OPTIMUM RESONANCE OF A READOUT-LIMITED ACCELEROMETER WITH INVERSE FILTERING

Problem

A proof mass m is held in a frame by a spring of stiffness k and a viscous damper of coefficient b. Its displacement relative to the frame is read with additive white noise. The acceleration of the frame is recovered from the reading over the band of angular frequencies from 0 to W.

(a) Find the filter that recovers the acceleration without distortion in the band.
(b) Find the variance of the recovered acceleration due to the readout noise.
(c) At a fixed damping rate b/m, find the resonance frequency that makes this variance least, and give the least variance, including its undamped limit.
(d) Check the result in the time domain and find the cost of a different resonance frequency.
(e) Decide whether the optimum moves when a white force noise is added, and when the quality factor is fixed in place of the damping rate.
(f) Evaluate the results for a model optical-cavity accelerometer with a band of 10 kHz.

Premises and conventions

P1. The sensor is a single linear mechanical mode with constant m, k and b, all positive. Its undamped angular resonance frequency is ω₀ = √(k/m), its damping rate is γ = b/m, and its quality factor is Q = ω₀/γ. Free oscillations have died away.

P2. The reading is y = x + n, where x is the displacement of the mass relative to the frame. The noise n is stationary, has zero mean and is independent of the signal. Its spectral density Sx is constant over the band.

P3. The acceleration a of the frame is an arbitrary signal with no components outside |ω| ≤ W. It is estimated by a linear, time-invariant filter built with the true values of ω₀ and γ. The filter acts on a stored record and need not be causal.

P4. The designer varies ω₀ through k. The quantities m, γ, W and Sx keep their values as ω₀ changes.

P5. In parts (a) to (d) the sensor is readout-limited, meaning that the random force F on the mass is set to zero. Part (e) restores it.

A prime denotes a time derivative, and ⟨…⟩ denotes an ensemble mean. A Fourier component varies as exp(iωt), and a tilde marks its complex amplitude. The symbols ω, ω₀ and W are angular frequencies. The corresponding frequencies in hertz are f = ω/(2π), f₀ = ω₀/(2π) and B = W/(2π).

All spectral densities are one-sided and per hertz. A zero-mean stationary quantity z of density Sz therefore has the variance

⟨z²⟩ = ∫₀^∞ Sz df = (1/(2π)) ∫₀^∞ Sz dω.   (1)

We use the filter theorem for stationary noise: a linear, time-invariant filter with transfer function H(ω) multiplies the spectral density by |H(ω)|².

Solution

(a) The inverse filter

Let u be the position of the frame in an inertial system, so that a = u″. The position of the mass in that system is u + x, apart from a constant. The spring and the damper act on the relative motion, and Newton's second law reads

m(u″ + x″) = −kx − bx′ + F.

Division by m gives

x″ + γx′ + ω₀²x = −a + F/m.   (2)

For one Fourier component, each time derivative becomes a factor iω. With F = 0, equation (2) turns into

x̃ = −ã/D(ω),   D(ω) = ω₀² − ω² + iγω.   (3)

The division is allowed at every real frequency. For ω ≠ 0 the imaginary part γω of D is not zero, and at ω = 0 we have D = ω₀² > 0. The minus sign in (3) says that under a steady acceleration the mass is displaced against the direction of that acceleration.

Let the estimate â be the output of a filter H(ω) fed with the reading y. By P2 and (3), its amplitude is

H(ω)ỹ = −[H(ω)/D(ω)] ã + H(ω) ñ.   (4)

The first term must equal ã for every signal in the band. This forces H = −D for |ω| ≤ W. Outside the band there is no signal, by P3. Any H other than zero there would add a non-negative amount to the noise variance and nothing to the signal, so we set it to zero. The filter is

H(ω) = −D(ω) for |ω| ≤ W,   H(ω) = 0 for |ω| > W.   (5)

Since D(−ω) is the complex conjugate of D(ω), this filter turns a real reading into a real estimate. The sensor and the filter together have gain 1 and no phase shift throughout the band, whatever the value of ω₀. In particular, the resonance may lie inside the band. At ω = ω₀ the mechanical response has magnitude 1/(γω₀), the filter has magnitude γω₀, and their product is 1. All choices of ω₀ thus deliver the same signal, and they can be compared by their noise alone.

(b) The variance

By (4) and (5), the error e = â − a has the amplitude

ẽ = −D(ω) ñ   (6)

inside the band and vanishes outside it. The error has zero mean because n has. The filter theorem gives its spectral density in the band:

Sa(ω) = Sx |D(ω)|² = Sx [(ω₀² − ω²)² + γ²ω²].   (7)

White displacement noise thus becomes coloured acceleration noise. Inserting (7) in (1), and taking the constant Sx out of the integral, we obtain the readout variance

σr² = (Sx/(2π)) J,   J = ∫₀^W [(ω₀² − ω²)² + γ²ω²] dω.   (8)

The factor 1/(2π) comes from df = dω/(2π). No factor 2 for negative frequencies appears, because the one-sided density already contains them.

Expand the integrand in powers of ω:

(ω₀² − ω²)² + γ²ω² = ω₀⁴ − 2ω₀²ω² + ω⁴ + γ²ω².

The integrals of 1, ω² and ω⁴ from 0 to W are W, W³/3 and W⁵/5. Term by term,

J = ω₀⁴W − (2/3)ω₀²W³ + W⁵/5 + γ²W³/3.   (9)

Equations (8) and (9) answer part (b). No assumption about the size of γ or ω₀ relative to W has been made.

(c) The optimum

By P4 the factor Sx/(2π) does not depend on ω₀, so it is enough to minimise J. The last two terms of (9) do not depend on ω₀ either. It is here that the fixed damping rate is used. The first two terms form a quadratic in ω₀², and completing the square gives

ω₀⁴W − (2/3)ω₀²W³ = W(ω₀² − W²/3)² − W⁵/9.

Since 1/5 − 1/9 = 4/45, equation (9) becomes

J = W(ω₀² − W²/3)² + (4/45)W⁵ + γ²W³/3.   (10)

The first term is non-negative, and it vanishes if and only if ω₀² = W²/3. For positive ω₀ the minimum is therefore global and unique, and it lies at

ω₀,opt = W/√3,   or   f₀,opt = B/√3.   (11)

The derivative confirms this. From (9),

dJ/dω₀ = 4ω₀W(ω₀² − W²/3),

which is negative for 0 < ω₀ < W/√3 and positive for ω₀ > W/√3. The position of the minimum does not contain γ, so (11) holds for weak and strong damping alike.

At the optimum, (10) leaves

Jmin = (4/45)W⁵ + γ²W³/3.   (12)

Inserting this in (8) and taking out the first term, with (1/3)/(4/45) = 15/4, we find the least variance:

σr,min² = (4/45) W⁵ (Sx/(2π)) [1 + (15/4)(γ/W)²].   (13)

Damping raises the least variance by the fraction (15/4)(γ/W)². The steady state of P1 exists for every γ > 0, and the undamped limit is taken in the result (13):

σr,min² → (4/45) W⁵ Sx/(2π)   as γ → 0.   (14)

With W = 2πB, the same limit reads

σr,min² → (64π⁴/45) Sx B⁵.   (15)

The dimensions agree: Sx has the unit m²/Hz = m² s, and B⁵ has the unit s⁻⁵, so the product has the unit (m/s²)². In this limit the least rms noise grows as the 5/2 power of the bandwidth. Doubling the band, with the resonance moved to the new optimum and Sx unchanged, multiplies the variance by 32.

(d) Time-domain check and cost of mistuning

Let v be the noise n with its components outside the band removed. Multiplying an amplitude by D(ω) is the same as applying the left side of (2), so (6) is equivalent to

e = −(v″ + γv′ + ω₀²v).

For stationary noise, ⟨v²⟩, ⟨v′²⟩ and ⟨vv′⟩ are constant in time. Setting their time derivatives to zero gives, in that order,

⟨vv′⟩ = 0,   ⟨v′v″⟩ = 0,   ⟨vv″⟩ = −⟨v′²⟩.

When e is squared and averaged, the two cross terms that contain γ therefore vanish. What remains is

⟨e²⟩ = ω₀⁴⟨v²⟩ − 2ω₀²⟨v′²⟩ + ⟨v″²⟩ + γ²⟨v′²⟩.   (16)

Each time derivative multiplies the spectral density by ω². Equation (1) then gives

⟨v²⟩ = Sx W/(2π),   ⟨v′²⟩ = Sx W³/(6π),   ⟨v″²⟩ = Sx W⁵/(10π).

With these values, (16) reproduces (8) and (9) term by term.

Equation (16) also shows why an optimum exists. The spring term ω₀²v and the inertial term v″ are negatively correlated, so a suitable amount of the first cancels part of the second. The cancellation is best at ω₀² = ⟨v′²⟩/⟨v²⟩, which is the mean of ω² over the band, W²/3. The damping term γv′ is uncorrelated with both, so it adds to the variance without moving the optimum.

To find the cost of another choice, put s = ω₀/W and divide (10) by (12). In the undamped limit,

σr²/σr,min² = 1 + (45/4)(s² − 1/3)².   (17)

For a very soft suspension, s → 0, the ratio tends to 1 + 5/4 = 9/4. The optimum thus has 2/3 of the rms noise of a free mass. With the resonance at the band edge, s = 1, the ratio is 1 + 5 = 6. For a stiff suspension, s → ∞, the ratio grows as (45/4)s⁴, so the rms noise grows as ω₀².

The variance levels off on the soft side of the optimum and climbs steeply on the stiff side, as the figure shows. It plots σr² from (8) and (10) against s at fixed W and Sx, in units of the undamped minimum (14), for γ → 0, γ = W/2 and γ = W. Damping lifts the whole curve by (15/4)(γ/W)² and leaves the minimum at s = 1/√3.

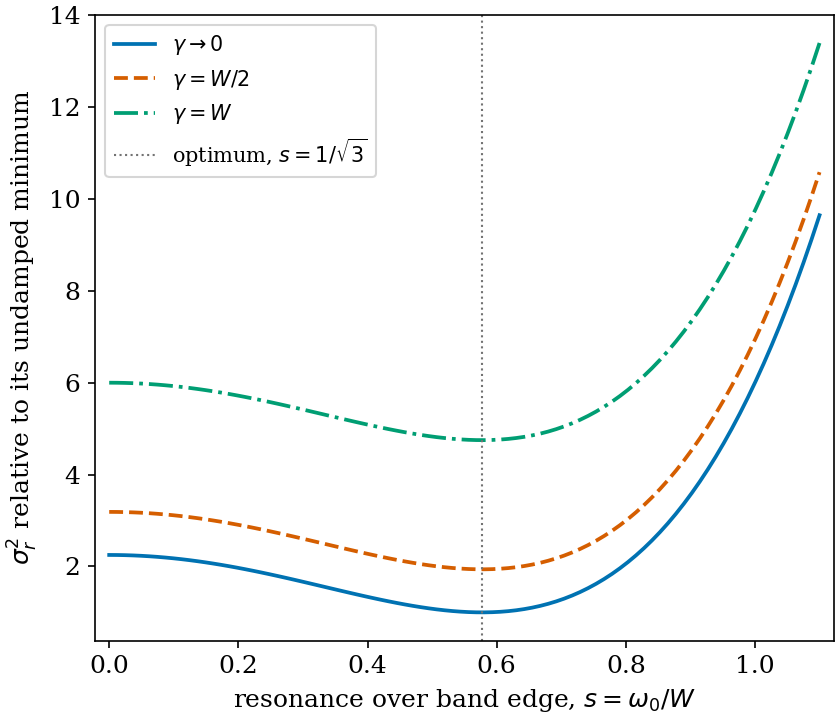

For any damping, (10) also gives a tolerance. The variance exceeds its least value by no more than a fraction ε when W(ω₀² − W²/3)² ≤ εJmin, that is, when

W²/3 − √(εJmin/W) ≤ ω₀² ≤ W²/3 + √(εJmin/W).   (18)

The optimum concerns the integral of the noise, and the spectrum at the optimum is not flat. For γ → 0 and ω₀² = W²/3, equation (7) gives Sa = SxW⁴/9 at zero frequency, Sa = 0 at resonance and Sa = 4SxW⁴/9 at the band edge. The mean over the band is σr,min²/B = (4/45)SxW⁴. The density at zero frequency is therefore 5/4 of the mean, and the density at the band edge is 5 times the mean.

(e) Force noise, and a fixed quality factor

Now let F be a stationary random force of zero mean, uncorrelated with n. Let its density SF be constant over the band and independent of ω₀. In (2) the force enters through the combination −a + F/m. The filter (5) therefore recovers a − F/m in place of a, and the error in the band becomes

ẽ = −D(ω) ñ − F̃/m.

The two parts are uncorrelated, so their variances add. The second has the constant density SF/m² over a band of B hertz, and the total variance is

σ² = σr² + σF²,   σF² = SF B/m².   (19)

The added term does not contain ω₀. The optimum (11) is unchanged, and the least total variance is σr,min² + σF².

The thermal force of the damper is of this kind. For a damper in equilibrium at temperature T, with ħW ≪ kBT, the classical fluctuation–dissipation theorem gives

SF,th = 4kBTb = 4kBTmγ.   (20)

Here kB is the Boltzmann constant and ħ = h/(2π) is the reduced Planck constant. At fixed m, γ and T, this density is independent of ω₀, as required.

For the second question, return to F = 0 and replace the fixed γ of P4 by a fixed Q. Then γ = ω₀/Q, and the last term of (9) becomes ω₀²W³/(3Q²). It now depends on ω₀ and combines with the second term:

J = ω₀⁴W − (2/3)ω₀²W³[1 − 1/(2Q²)] + W⁵/5.

Completing the square as before gives a minimum at

ω₀² = (W²/3)[1 − 1/(2Q²)],   for Q > 1/√2.   (21)

For Q ≤ 1/√2 the coefficient of ω₀² in J is non-negative. Then J increases with ω₀, and there is no minimum at a positive resonance frequency. A fixed quality factor thus lowers the optimum, and (21) tends to (11) as Q → ∞.

(f) Numerical illustration: an optical-cavity accelerometer

The model readout is a lossless two-mirror cavity. Its input mirror is fixed to the frame and has amplitude reflection coefficients +r from inside and −r from outside, with power transmission 1 − r². Its back mirror is totally reflecting and is carried by the proof mass. Coherent light of wavelength λ and power P is tuned to the cavity resonance at x = 0. The incident photon flux is Φ = Pλ/(hc), where c is the speed of light. We assume that the cavity field follows the motion without delay and that the reflected phase is measured by ideal homodyne detection.

A displacement x that lengthens the cavity adds a round-trip phase lag ψ = 4πx/λ. The reflected amplitude, relative to the incident one, is the direct reflection plus a geometric series of round trips:

ρ = −r + (1 − r²) exp(−iψ)/[1 − r exp(−iψ)] = [exp(−iψ) − r]/[1 − r exp(−iψ)].

At ψ = 0 we have ρ = 1 and dρ/dψ = −i(1 + r)/(1 − r). To first order in x, the reflected light therefore has the phase lag Kx, with

K = (4π/λ)(1 + r)/(1 − r).   (22)

The readout is linear, as P2 requires, under the condition |Kx| ≪ 1.

The shot noise of a coherent beam has the one-sided densities 1/(2Φ) for the phase and 2Φ for the photon flux, and the two fluctuations are uncorrelated. Dividing the phase density by K² gives the displacement noise

Sx = 1/(2ΦK²).   (23)

It is white and contains no mechanical parameter, so it satisfies P2 and P4.

The same series of round trips gives the circulating power Pc = P(1 − r²)/(1 − 2r cos ψ + r²). This is even in ψ, so the light adds no stiffness to first order in x. On resonance, Pc = P(1 + r)/(1 − r), and the radiation force is 2Pc/c = ħKΦ. Its mean shifts the equilibrium from which x is measured. Its fluctuation follows that of the flux and has the density

SF,rad = 2ħ²K²Φ.   (24)

This force noise is white, independent of ω₀ and uncorrelated with the phase noise, so part (e) applies to it. It is independent of the thermal force, and hence SF = SF,th + SF,rad.

The band is B = 10 kHz. The following parameters are assumed, and the results below belong to this model:

proof mass m = 2 × 10⁻⁵ kg
damping rate γ = 50 s⁻¹
temperature T = 300 K
wavelength λ = 1550 nm
incident power P = 10⁻⁶ W
amplitude reflection coefficient r = 0.95

Step 1: the resonance. The band edge is W = 2πB = 6.28 × 10⁴ rad/s. By (11), the best resonance frequency is

f₀,opt = B/√3 = 5.77 kHz.

It requires the stiffness k = mW²/3 = 2.63 × 10⁴ N/m, and the quality factor is then Q = 726.

Step 2: the displacement noise. The photon flux is Φ = 7.80 × 10¹² s⁻¹, and (22) gives K = 3.16 × 10⁸ rad/m. By (23), Sx = 6.41 × 10⁻³¹ m²/Hz, or √Sx = 8.01 × 10⁻¹⁶ m/√Hz.

Step 3: the readout noise. The undamped formula (14) gives a variance of 8.88 × 10⁻⁹ m²/s⁴. According to (13), damping raises it by the fraction (15/4)(γ/W)² = 2.37 × 10⁻⁶. The least rms readout noise is σr,min = 9.42 × 10⁻⁵ m/s².

Step 4: the force noise. The ratio ħW/(kBT) is 1.6 × 10⁻⁹, so (20) applies and gives SF,th = 1.66 × 10⁻²³ N²/Hz. Equation (24) gives the smaller density SF,rad = 1.74 × 10⁻³⁸ N²/Hz. By (19), σF = 2.04 × 10⁻⁵ m/s². The ratio σF²/σr,min² is 0.047, so the readout supplies the larger part of the variance even at its optimum.

Step 5: the linear range. By equipartition, the rms thermal displacement is √(kBT/k) = 3.97 × 10⁻¹³ m. It corresponds to a phase of 1.3 × 10⁻⁴ rad, which satisfies |Kx| ≪ 1. By (3), a sinusoidal signal satisfies the same condition if its amplitude is much less than |D(ω)|/K. This scale is 4.16 m/s² at zero frequency and 0.00574 m/s² at resonance.

Step 6: other resonance frequencies. Equations (8), (10) and (19), with m, γ and Sx held fixed, give the following values.

f₀ (kHz) | σr (m/s²) | σr²/σr,min² | σ (m/s²)
1 | 1.39 × 10⁻⁴ | 2.18 | 1.40 × 10⁻⁴
5 | 9.78 × 10⁻⁵ | 1.08 | 9.99 × 10⁻⁵
5.77 | 9.42 × 10⁻⁵ | 1 | 9.64 × 10⁻⁵
10 | 2.31 × 10⁻⁴ | 6.00 | 2.32 × 10⁻⁴
20 | 0.00116 | 152 | 0.00116

By (23), Sx is inversely proportional to P. A sensor with its resonance at the band edge would therefore need 6.00 times the optical power to match the readout noise of the optimum. By (18), the readout variance exceeds its least value by no more than the fraction ε = 0.1 for f₀ between 4.89 kHz and 6.54 kHz.

The model accelerometer is thus best tuned to f₀ = 5.77 kHz. Over its 10 kHz band it then has an rms readout noise of 9.42 × 10⁻⁵ m/s² and a total rms noise of 9.64 × 10⁻⁵ m/s².